Magic-filter quadrature for Daubechies bases

A short filter turns the expansion coefficients of an orbital in a Daubechies basis of order m into smoothed values on a grid of spacing h. A plain grid sum over these values gives the potential energy with an error O(h²ᵐ). This is two powers of h beyond the error of order h²ᵐ⁻² that the basis itself leaves in the ground-state energy.

PREMISES AND DEFINITIONS

Integrals without limits run over the real line. Orbitals are real, (f₁, f₂) = ∫f₁f₂ dx and ‖f‖² = (f, f). A prime or ∂ denotes a derivative and a star the complex conjugate. Orders O(…) refer to h → 0 at fixed m, potential and orbital. C is a positive constant, independent of h, that may change from line to line.

(P1) Basis. The Daubechies scaling function φ of order m ≥ 3 is real, continuously differentiable and zero outside [0, 2m − 1]. Its integral is 1 and its integer translates are orthonormal. It obeys the refinement relation

φ(x) = 2 Σ_k a_k φ(2x − k),  k = 0, …, 2m − 1.  (1)

The polynomial A(ξ) = Σ_k a_k exp(−ikξ) satisfies A(0) = 1, |A(ξ)|² + |A(ξ + π)|² = 1 and

|A(ξ)|² = cos²ᵐ(ξ/2) Σ_k binom(m − 1 + k, k) sin²ᵏ(ξ/2),  k = 0, …, m − 1.  (2)

(P2) Smoothness. The real potential V is smooth, and V and each of its derivatives are bounded. The orbital ψ is a nonzero Schwartz function: it is smooth, and it and each of its derivatives decay faster than any power of x.

(P3) Ground state. ψ is the normalised ground state of H = −½∂² + V, in atomic units, with eigenvalue E. The rest of the spectrum lies at or above E + g, with g > 0.

The functions φ_j(x) = φ(x/h − j)/√h, with integer j, form an orthonormal basis of a space S_h. Let P be the orthogonal projector on S_h and ψ_h = Pψ, so that ψ_h has the coefficients (φ_j, ψ).

The magic filter is the set of 2m weights w_l, l = 0, …, 2m − 1, that share their first 2m moments with φ:

Σ_l w_l lˢ = M_s = ∫xˢφ(x) dx,  s = 0, …, 2m − 1.  (3)

Here 0⁰ = 1, and w_l = 0 for all other l. A function v = Σ_j c_j φ_j has the smoothed grid values

ṽ_n = (1/√h) Σ_l w_l c_(n−l).  (4)

Those of ψ_h are written ψ̃_n. The potential energy and its quadrature are

U[v] = ∫V v² dx,  U_h[v] = h Σ_n V(nh) ṽ_n².  (5)

Two constants of the basis enter the errors:

γ = binom(2m − 1, m)/[4ᵐ(4ᵐ − 1)],  β = (−1)ᵐ (Σ_l w_l l²ᵐ − M_(2m))/(2m)!.  (6)

STATEMENT

1. Weights. Under P1, equation (3) has one solution. With μ_t = Σ_k a_k kᵗ and M₀ = 1, the moments follow from

M_s = [1/(2ˢ − 1)] Σ_t binom(s, t) μ_t M_(s−t),  t = 1, …, s.  (7)

2. Smoothed values. Under P1 and P2,

ψ̃_n = ψ(nh) + (−1)ᵐ(β − γ) h²ᵐ ∂²ᵐψ(nh) + O(h²ᵐ⁺¹).  (8)

3. Potential energy. Under P1 and P2, with I₁ = ∫∂ᵐ(Vψ) ∂ᵐψ dx and I₂ = ∫V(∂ᵐψ)² dx,

U_h[ψ_h] − U[ψ] = 2(β − γ) I₁ h²ᵐ + O(h²ᵐ⁺¹),  (9)

U_h[ψ_h] − U[ψ_h] = (2βI₁ − γI₂) h²ᵐ + O(h²ᵐ⁺¹).  (10)

4. Ground-state energy. Let E_h be the infimum of ½‖v′‖² + U[v] over the normalised v in S_h, and let Ẽ_h be the same infimum with U_h in place of U. Under P1 to P3 there are positive constants C₁ and C₂ such that, for small h,

C₁h²ᵐ⁻² ≤ E_h − E ≤ C₂h²ᵐ⁻²,  Ẽ_h − E_h = O(h²ᵐ).  (11)

5. Charge. Let Q = Σ_j c_j² = ‖v‖² be the charge in the basis and Q_h = h Σ_n ṽ_n² the charge on the grid. Let (Δc)_j = c_(j+1) − c_j. Under P1 there are constants κ₀ = 2β − γ, κ₁, …, κ_(m−1) such that, for any square-summable coefficients,

Q_h − Q = Σ_s κ_s Σ_j (Δᵐ⁺ˢc)_j²,  s = 0, …, m − 1.  (12)

Let ψ satisfy P2, and let the coefficients be either (φ_j, ψ) or

c_j = √h Σ_l w_l ψ(jh + lh).  (13)

Then

Q_h/Q − 1 = κ₀ h²ᵐ ‖∂ᵐψ‖²/‖ψ‖² + O(h²ᵐ⁺¹).  (14)

PROOF

Step 1. The weights

The matrix lˢ in (3) is a Vandermonde matrix on 2m distinct nodes, so it is invertible. To find the moments, insert (1) in M_s and substitute y = 2x − k:

M_s = 2⁻ˢ Σ_k a_k ∫(y + k)ˢφ(y) dy = 2⁻ˢ Σ_t binom(s, t) μ_t M_(s−t),  t = 0, …, s.

Since μ₀ = A(0) = 1, the term t = 0 is 2⁻ˢM_s. Moving it to the left gives (7) and proves statement 1.

By (3), the weights and φ give the same average to any polynomial of degree below 2m. Taylor's theorem then gives, for a smooth f with bounded derivatives,

Σ_l w_l f(x + lh) = ∫φ(y) f(x + hy) dy + O(h²ᵐ).  (15)

Because (φ_j, ψ) = √h ∫φ(y)ψ(jh + hy) dy, the coefficients (13) are this rule applied to the coefficients of ψ_h.

Step 2. Fourier transforms near zero

Define Φ(ξ) = ∫φ(x) exp(−iξx) dx and W(ξ) = Σ_l w_l exp(−ilξ). Both are analytic and equal 1 at ξ = 0. The transform of (1) is

Φ(ξ) = A(ξ/2) Φ(ξ/2).

Write a nonzero integer n as 2ʳ times an odd number. Applying this relation r + 1 times produces the factor A(ξ/2ʳ⁺¹), whose argument at ξ = 2πn is an odd multiple of π. By (2), A has a zero of order m there. Hence Φ(ξ + 2πn) = O(ξᵐ) for each n ≠ 0.

Next, 1 − |A(ξ)|² = |A(ξ + π)|². The shift by π exchanges sine and cosine in (2), and the binomial coefficients in (2) add up to binom(2m − 1, m). Therefore

|A(ξ)|² = 1 − binom(2m − 1, m)(ξ/2)²ᵐ + O(ξ²ᵐ⁺²).

The logarithm of the squared refinement relation now reads

ln|Φ(ξ)|² − ln|Φ(ξ/2)|² = −binom(2m − 1, m)(ξ/4)²ᵐ + O(ξ²ᵐ⁺²).

On the left, a Taylor term ξˢ of ln|Φ|² is multiplied by 1 − 2⁻ˢ. The terms below order 2m must therefore vanish, and the coefficient of ξ²ᵐ is −binom(2m − 1, m) 4⁻²ᵐ/(1 − 4⁻ᵐ) = −γ. Thus

|Φ(ξ)|² = 1 − γξ²ᵐ + O(ξ²ᵐ⁺²).  (16)

The Taylor coefficient of ξˢ in W − Φ is (−i)ˢ(Σ_l w_l lˢ − M_s)/s!. It is zero for s < 2m by (3), and it equals β for s = 2m. So W = Φ + βξ²ᵐ + O(ξ²ᵐ⁺¹), and with (16)

WΦ* = 1 + (β − γ)ξ²ᵐ + O(ξ²ᵐ⁺¹),  |W|² = 1 + (2β − γ)ξ²ᵐ + O(ξ²ᵐ⁺¹).  (17)

Step 3. Two rules for averages

Let ω(t) be a weight confined to a bounded interval, and suppose that ∫ω(t) exp(iξt) dt = 1 + B(iξ)ʳ + O(ξʳ⁺¹). Its moment of order 0 is then 1, those of orders 1 to r − 1 vanish, and that of order r is r!B. For a Schwartz function f, Taylor's theorem gives

∫ω(t) f(x + ht) dt = f(x) + B hʳ ∂ʳf(x) + O(hʳ⁺¹).  (18)

The remainder is bounded by Chʳ⁺¹ times the maximum of |∂ʳ⁺¹f| within a distance Ch of x. It decays faster than any power of x, so it can be integrated over x, or summed over the grid with weight h, without loss of order. The same holds for the remainder of (15) when f is a Schwartz function.

The second rule is Poisson's summation formula. It expresses h Σ_n f(nh + θh) as ∫f dx plus the Fourier transform of f at the nonzero multiples of 2π/h, each multiplied by a phase factor. The transform of a Schwartz function decays faster than any power. For every q, uniformly in θ,

h Σ_n f(nh + θh) = ∫f dx + O(h^q).  (19)

Multiply (19) by a bounded function χ(θ) of period 1 and integrate over 0 ≤ θ ≤ 1. With mean(χ) the average over one period,

∫χ(x/h) f(x) dx = mean(χ) ∫f dx + O(h^q).  (20)

Step 4. Smoothed values and their grid sum

Insert the coefficients of ψ_h in (4):

ψ̃_n = Σ_l w_l ∫φ(y) ψ(nh + h(y − l)) dy.

This is an average of the form (18), with ω(t) = Σ_l w_l φ(t + l). Its transform is

Σ_l w_l ∫φ(y) exp(iξ(y − l)) dy = W(ξ)Φ(ξ)*.

Since ξ²ᵐ = (−1)ᵐ(iξ)²ᵐ, equation (17) gives r = 2m and B = (−1)ᵐ(β − γ). This proves (8).

Square (8), multiply by hV(nh) and sum over n. The products Vψ² and Vψ∂²ᵐψ are Schwartz functions, so (19) turns their sums into integrals:

U_h[ψ_h] = U[ψ] + 2(−1)ᵐ(β − γ) h²ᵐ ∫Vψ ∂²ᵐψ dx + O(h²ᵐ⁺¹).

Integrating by parts m times changes the last integral into (−1)ᵐI₁. This proves (9).

Step 5. The error of the projection

With θ = x/h, the projection of a function f is

Pf(x) = ∫K(θ, t) f(x + ht) dt,  K(θ, t) = Σ_j φ(θ − j) φ(θ + t − j).  (21)

The kernel K is continuously differentiable, has period 1 in θ and vanishes for |t| > 2m − 1. Its transform in t is

Z(ξ, θ) = ∫K(θ, t) exp(iξt) dt = Φ(ξ)* Σ_j φ(θ − j) exp(−iξ(θ − j)).

To obtain the nth Fourier coefficient of Z in θ, multiply by exp(−2πinθ) and integrate over one period. The sum over j joins the periods into the whole line, and the result is Φ(ξ)*Φ(ξ + 2πn). By step 2 this is 1 + O(ξ²ᵐ) for n = 0 and O(ξᵐ) for n ≠ 0.

The Taylor coefficients of Z − 1 of order below m are thus continuous periodic functions whose Fourier coefficients all vanish, so they are zero. At order 0 this says Σ_j φ(θ − j) = 1. At order m it leaves

Z(ξ, θ) = 1 + (iξ)ᵐ p(θ) + O(ξᵐ⁺¹),  p(θ) = (1/m!) ∫K(θ, t) tᵐ dt.

The function p is real, periodic and continuously differentiable.

The Fourier coefficient with n = 0 gives mean(Z) = |Φ|². Orthonormality of the translates of φ gives mean(|Z|²) = |Φ|². Hence mean(|Z − 1|²) = 1 − |Φ|², and comparison of the terms in ξ²ᵐ with (16) yields

mean(p²) = γ.

Let R = ψ_h − ψ. Then

R = hᵐ p(x/h) ∂ᵐψ + O(hᵐ⁺¹),  R′ = hᵐ⁻¹ p′(x/h) ∂ᵐψ + O(hᵐ).  (22)

The first formula is (18) with ω = K. For the second, differentiate (21) with f = ψ. The derivative of ψ under the integral gives Pψ′ = ψ′ + O(hᵐ). The derivative of the kernel gives an average of ψ with the weight (1/h)∂K/∂θ. The moments of ∂K/∂θ are the θ derivatives of those of K, so they vanish below order m and equal m!p′ at order m. Taylor's theorem gives the term displayed.

By (20) and (22), ‖R‖² = γh²ᵐ‖∂ᵐψ‖² + O(h²ᵐ⁺¹). Here ‖∂ᵐψ‖ > 0, because a nonzero Schwartz function is not a polynomial. The expansion ψ_h therefore departs from ψ at order hᵐ, whereas its smoothed values agree with ψ up to O(h²ᵐ).

Step 6. The potential energy of the projection

Expanding the square gives

U[ψ_h] − U[ψ] = 2(Vψ, R) + ∫VR² dx.

By (20) and (22), the second term is γI₂h²ᵐ + O(h²ᵐ⁺¹). In the first term, R is orthogonal to S_h, so that

(Vψ, R) = −(P(Vψ) − Vψ, R).

The product Vψ is a Schwartz function, and (22) applies to it as well. Both factors of the scalar product are thus O(hᵐ), and (20) gives (Vψ, R) = −γI₁h²ᵐ + O(h²ᵐ⁺¹). Together,

U[ψ_h] − U[ψ] = γ(I₂ − 2I₁) h²ᵐ + O(h²ᵐ⁺¹).  (23)

Subtracting (23) from (9) cancels the terms in γI₁ and proves (10).

Step 7. The basis error

Define the excess energy

Ω(v) = ½‖v′‖² + ∫(V − E)v² dx.

Then E_h − E is the infimum of Ω over the normalised v in S_h. Since (H − E)ψ = 0, adding a multiple of ψ to v does not change Ω. With (20) and (22),

Ω(ψ_h) = Ω(R) = ½ mean(p′²) ‖∂ᵐψ‖² h²ᵐ⁻² + O(h²ᵐ⁻¹).

The norm of ψ_h tends to 1, so the trial function ψ_h/‖ψ_h‖ proves the upper bound in (11). The two lost powers of h come from the kinetic energy, in which each derivative of p(x/h) brings a factor 1/h.

For the lower bound, write a normalised v in S_h as αψ + f, with f orthogonal to ψ and α² + ‖f‖² = 1. By P3, Ω(v) = Ω(f) ≥ g‖f‖². The definition of Ω gives ½‖f′‖² ≤ Ω(f) + sup|V − E| ‖f‖². With the notation ‖f‖₁² = ‖f‖² + ‖f′‖², these combine to

‖f‖₁² ≤ CΩ(v).  (24)

The kernel in (21) is bounded and has unit integral in t. Hence |Pf(x) − f(x)| is at most C times the integral of |f′| over the window of half-width (2m − 1)h around x. By the Cauchy–Schwarz inequality, its square is at most Ch times the integral of f′² over that window. Integration over x supplies a second factor h, so for any f with finite ‖f‖₁

‖Pf − f‖ ≤ Ch‖f′‖.  (25)

In the present case Pv = v implies Pf − f = −αR. Equations (24) and (25) then give α²‖R‖² ≤ Ch²Ω(v). If α² ≥ ½, the value of ‖R‖² from step 5 gives Ω(v) ≥ C₁h²ᵐ⁻² for small h. If α² < ½, then Ω(v) ≥ g‖f‖² > g/2, which exceeds that bound for small h. This proves the lower bound in (11).

Step 8. The ground-state energy with the quadrature

The functions that compete in Ẽ_h need not be projections of a fixed smooth function, so (10) has to be extended. For u and v in S_h define the symmetric error form

D(u, v) = h Σ_n V(nh) ũ_n ṽ_n − ∫Vuv dx.

Equation (10) gives D(ψ_h, ψ_h) = O(h²ᵐ). Two further bounds are needed, for an arbitrary u = Σ_j u_j φ_j.

First consider D(ψ_h, u). The filter is finite, so h Σ_n ũ_n² ≤ C‖u‖². By (8) and the Cauchy–Schwarz inequality, replacing ψ̃_n by ψ(nh) changes the grid sum by O(h²ᵐ)‖u‖. Inserting (4) and using (15) for Vψ, the remaining sum is

Σ_j u_j √h Σ_l w_l (Vψ)(jh + lh) = (Vψ, u) + O(h²ᵐ)‖u‖.

The integral in D(ψ_h, u) equals (Vψ, u) + (R, Vu). Since R is orthogonal to S_h, we have (R, Vu) = (R, Vu − P(Vu)), which by (25) is at most Ch‖R‖‖u‖₁ in magnitude. Hence

|D(ψ_h, u)| ≤ Chᵐ⁺¹‖u‖₁.  (26)

Next consider D(u, u). The matrix

D_jk = D(φ_j, φ_k) = Σ_n V(nh) w_(n−j) w_(n−k) − ∫Vφ_jφ_k dx

is symmetric, bounded uniformly in h and zero for |j − k| ≥ 2m. Symmetry gives the identity

D(u, u) = Σ_j u_j² Σ_k D_jk − ½ Σ_jk D_jk (u_j − u_k)².

The weights add up to 1, and so do the translates of φ. The row sums are therefore

Σ_k D_jk = Σ_l w_l V(jh + lh) − ∫φ(y)V(jh + hy) dy,

which is O(h²ᵐ) by (15). The difference u_(j+k) − u_j is the jth coefficient of u(x + kh) − u(x). By Bessel's inequality its square, summed over j, is at most the squared norm of that function, which is at most k²h²‖u′‖². Thus

|D(u, u)| ≤ Ch²‖u‖₁².  (27)

Now write the normalised v = αψ + f of step 7 as αψ_h + u, where u = f − αR lies in S_h. Equations (22) and (24) give ‖u‖₁² ≤ C[Ω(v) + h²ᵐ⁻²]. Expand D(v, v), apply (10), (26) and (27), and use |α| ≤ 1 and 2hᵐ⁺¹‖u‖₁ ≤ h²ᵐ + h²‖u‖₁². The result is

|D(v, v)| ≤ C[h²ᵐ + h²Ω(v)],  (28)

with one constant C for all normalised v in S_h. It follows that

(1 − Ch²)Ω(v) − Ch²ᵐ ≤ Ω(v) + D(v, v) ≤ (1 + Ch²)Ω(v) + Ch²ᵐ.

The infimum of the middle expression is Ẽ_h − E. Taking infima for Ch² < 1 gives

|Ẽ_h − E_h| ≤ Ch²(E_h − E) + Ch²ᵐ = O(h²ᵐ).

This completes the proof of statement 4.

Step 9. The charge

Let ĉ(ξ) = Σ_j c_j exp(−ijξ). The convolution in (4) multiplies ĉ by W, so Parseval's theorem gives

Q_h − Q = (1/2π) ∫(|W|² − 1)|ĉ|² dξ,  −π ≤ ξ ≤ π.

The squared modulus of the filter is

|W|² = r₀ + 2 Σ_k r_k cos kξ,  r_k = Σ_l w_l w_(l+k),  k = 1, …, 2m − 1.

Each cos kξ is a polynomial of degree k in ζ = 2 − 2 cos ξ = ξ² + O(ξ⁴). So |W|² − 1 is a polynomial in ζ of degree at most 2m − 1. By (17) it has no terms below ζᵐ, and the coefficient of ζᵐ is 2β − γ:

|W|² − 1 = ζᵐ(κ₀ + κ₁ζ + … + κ_(m−1)ζᵐ⁻¹).

The difference Δ multiplies ĉ by exp(iξ) − 1, whose squared modulus is ζ. Applying Parseval's theorem to each term proves (12).

For both choices of coefficients in statement 5, c_j/√h is an average of ψ, of total weight 1, within a distance Ch of jh. Differences commute with this average, so

(Δʳc)_j = √h hʳ [∂ʳψ(jh) + O(h)].

By (19), Σ_j (Δʳc)_j² = h²ʳ[‖∂ʳψ‖² + O(h)]. The case r = 0 gives Q. In (12), the term s = 0 gives the leading order and the others are O(h²ᵐ⁺²). This proves (14).

ILLUSTRATION: CHARGE ERROR OF A MODEL N₂ MOLECULE

Take m = 3. With ρ = √10 and τ = √(5 + 2√10), the coefficients

32(a₀, …, a₅) = (1 + ρ + τ, 5 + ρ + 3τ, 10 − 2ρ + 2τ, 10 − 2ρ − 2τ, 5 + ρ − 3τ, 1 + ρ − τ)

satisfy (2). Equations (7) and (3) give the following moments and weights.

index | moment M | weight w
0 | 1 | 0.085880
1 | 0.817401 | 1.047238
2 | 0.668145 | -0.188678
3 | 0.445460 | 0.079578
4 | 0.117226 | -0.028872
5 | -0.046651 | 0.004855

With M₆ = 1.473545, equation (6) gives β = −0.004316 and γ = 0.002480, so κ₀ = 2β − γ = −0.01111. Expanding the cosines in powers of ζ gives the same value as κ₀ = −r₃ − 8r₄ − 35r₅, together with κ₁ = r₄ + 10r₅ = 0.006774 and κ₂ = −r₅ = −4.169 × 10⁻⁴.

The smoothness required for (14) cannot be dropped. If c_j = (−1)ʲ on a long run of sites and zero elsewhere, the smoothed values away from the ends of the run are ±W(π)/√h. As the run grows, Q_h/Q tends to W(π)² = 1.60, whatever the spacing.

The model molecule has ten valence electrons in five doubly occupied orbitals. Its nuclei lie on the z axis, on either side of the origin, at an assumed separation d = 1.1 Å. The orbitals are built from Gaussians of an assumed width L = 0.4 Å. Let t be a coordinate divided by L, let b = d/(2L) and G(t) = exp(−t²/2), and define

F₁ = G(t),  F₂ = tG(t),
F₃ = G(t − b) + G(t + b),  F₄ = G(t − b) − G(t + b),
F₅ = (t + b)G(t + b) − (t − b)G(t − b) − λF₃.

The first two terms of F₅ together have the overlap 2√π b exp(−b²) with F₃, and ‖F₃‖² = 2√π[1 + exp(−b²)]. The choice λ = b/[1 + exp(b²)] therefore makes F₅ orthogonal to F₃.

With the factors listed in the order x, y, z, the two σg orbitals are F₁F₁F₃ and F₁F₁F₅, the σu orbital is F₁F₁F₄, and the two πu orbitals are F₂F₁F₃ and F₁F₂F₃. They are mutually orthogonal by parity and by the choice of λ.

The three-dimensional basis consists of products of the φ_j along the three axes, and the filter acts along each axis in turn. Each factor is given the coefficients (13) and is then normalised in the basis, so that the basis holds a charge of 10. Let ε_a be the value of Q_h/Q − 1 for the factor F_a. The grid sum of a product orbital is the product of three one-dimensional sums, so the charge on the grid differs from 10 by

δQ = 2(1 + ε₁)²(3 + ε₃ + ε₄ + ε₅) + 4(1 + ε₁)(1 + ε₂)(1 + ε₃) − 10.  (29)

By (14), the leading term of ε_a is κ₀(h/L)⁶J_a, where J_a = ‖∂³F_a‖²/‖F_a‖² with derivatives taken in t. The integrals are J₁ = 15/8, J₂ = 105/8, J₃ = 1.72, J₄ = 2.09 and J₅ = 7.54. The leading term of (29) is then

δQ₀ = 2κ₀(8J₁ + 2J₂ + 3J₃ + J₄ + J₅)(h/L)⁶ = −1.25 (h/L)⁶.  (30)

The table compares (30) with (29). The ε_a are computed from (13) and (4), with the sums for Q and Q_h taken over the nodes within 8L of the origin.

h (Å) | δQ (electrons) | δQ₀ (electrons) | δQ/δQ₀
0.16 | −0.00288 | −0.00510 | 0.565
0.08 | −6.93 × 10⁻⁵ | −7.97 × 10⁻⁵ | 0.870
0.04 | −1.20 × 10⁻⁶ | −1.25 × 10⁻⁶ | 0.966

At all three spacings the model has less charge on the grid than in the basis, in agreement with the negative sign of κ₀, and the ratio δQ/δQ₀ rises towards 1 as h decreases. The last halving of the spacing divides the charge error by 57.6, to be compared with the limit 64 that follows from (30).

The missing charge −δQ is plotted against h on logarithmic axes, for m = 3, d = 1.1 Å and L = 0.4 Å, with the grid sums of the table as points. The straight line is the h⁶ law (30), and the other curve is (29) to first order in |W|² − 1, with each ε_a found from the Parseval integral of step 9. The two merge on fine grids, while on coarse grids the leading term overestimates the loss of charge.

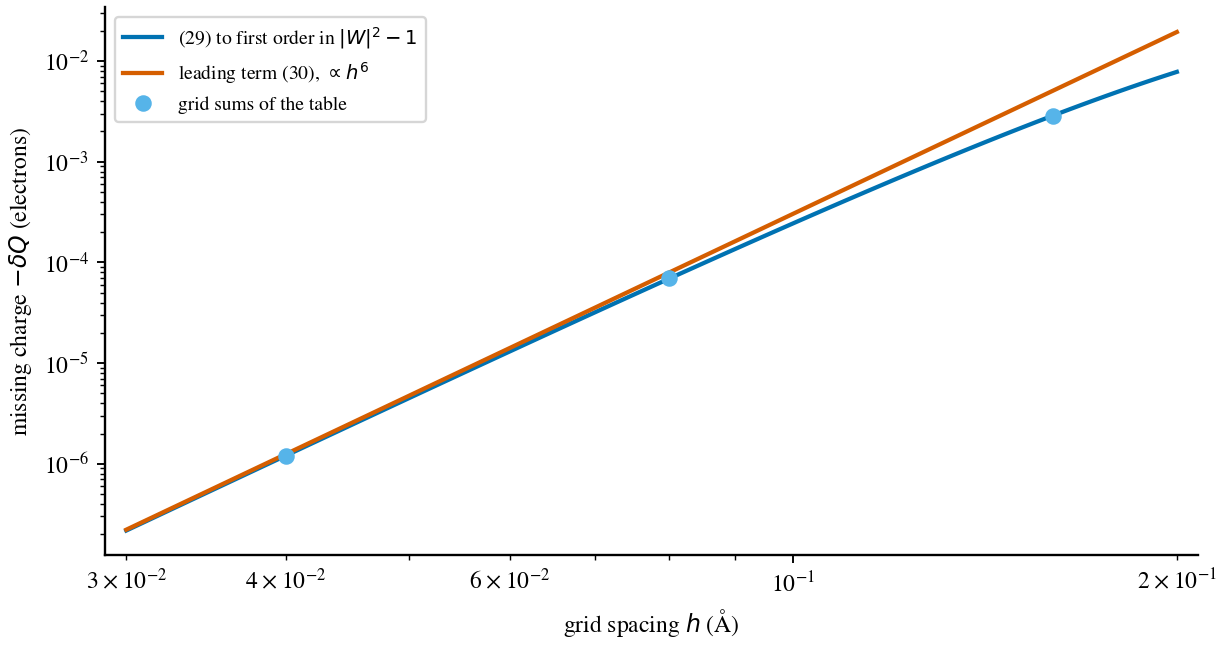

